# Which well is the particle moving in?

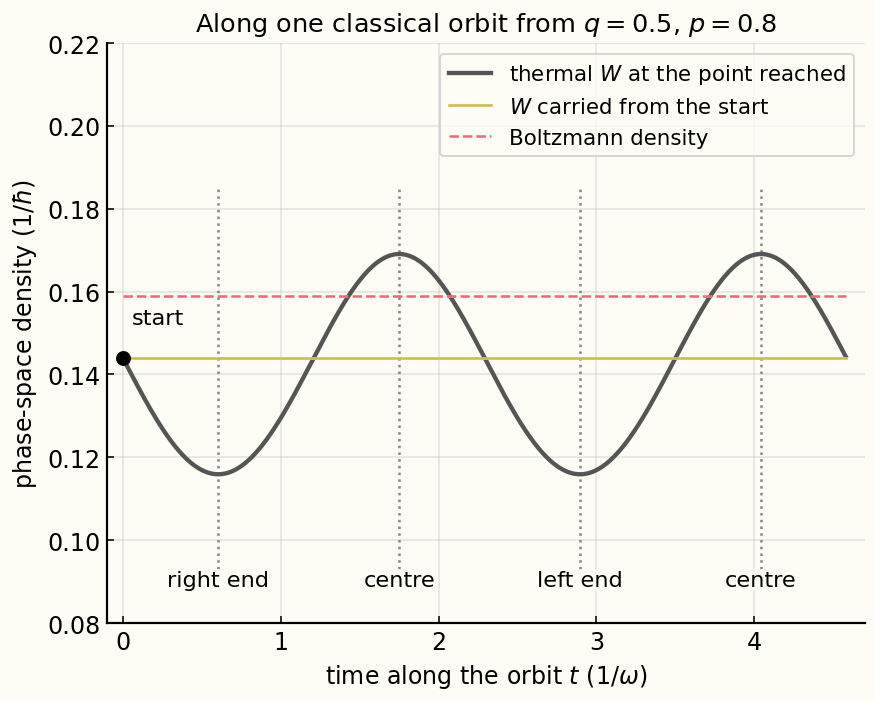

A particle in a one-dimensional well is in thermal equilibrium at $k_BT=\hbar\omega/2$, where $\omega$ is the frequency of small classical oscillations. Its quantum state is described by the Wigner function $W(q,p)$, a counterpart of a density in position $q$ and momentum $p$. The figure, computed for a model well in reduced units, follows one point along its classical orbit.

**Task.** All three wells below have the same curvature at the bottom. Which one was used?

- **A.** A harmonic well: the restoring force is proportional to displacement.
- **B.** A stiffening well: the force grows faster than displacement.
- **C.** A softening well: the force grows more slowly than displacement.

## Line of reasoning

**Find the curve that carries the information.** The yellow line is flat in any well, because classical motion carries a phase-space density along unchanged. The dashed line is flat in any well too: the Boltzmann density depends only on energy, which the orbit conserves. That leaves the grey curve and the dotted time marks.

**Test A with the grey curve.** In equilibrium $W$ is constant in time at every fixed point, so classical streaming must be balanced by quantum terms. For a potential $V$ up to fourth order, this fixes the slope seen by the moving point:

$$\frac{dW}{dt}=-\frac{\hbar^2}{24}\,V'''(q)\,\frac{\partial^3W}{\partial p^3}.$$

In a harmonic well $V'''=0$, and the grey curve would be flat. A is out.

**Separate B from C with the clock.** The trip from right end to left end is half a period. In well A it would take $\pi/\omega$ at any amplitude. Read the spacing of those two dotted lines and compare: the particle is early. A softening well would make it late.

**The answer is B.** The well is $V=q^2/2+q^4/2$ in units where $m=\omega=\hbar=1$.

The formula also explains where the grey curve turns. At the centre, $V'''=12q$ vanishes. At the ends $p=0$, and since $W$ is even in $p$, its third derivative vanishes there. Every dotted line therefore marks a level stretch.

## What the particle brings with it

A common approximation samples the quantum $W$ at the start, then moves each point classically. Our point leaves with 0.144 and still carries it at the right end, where equilibrium requires about 0.116. The ratio $0.144/0.116\approx1.24$ means a value 24% too high. Follow the point on to the centre, and the error has changed sign.

Averages such as $\langle q^2\rangle$ consequently drift in a state that should stand still. The mean classical energy does not reveal this: every trajectory conserves its own energy, so that average stays constant while the distribution changes shape.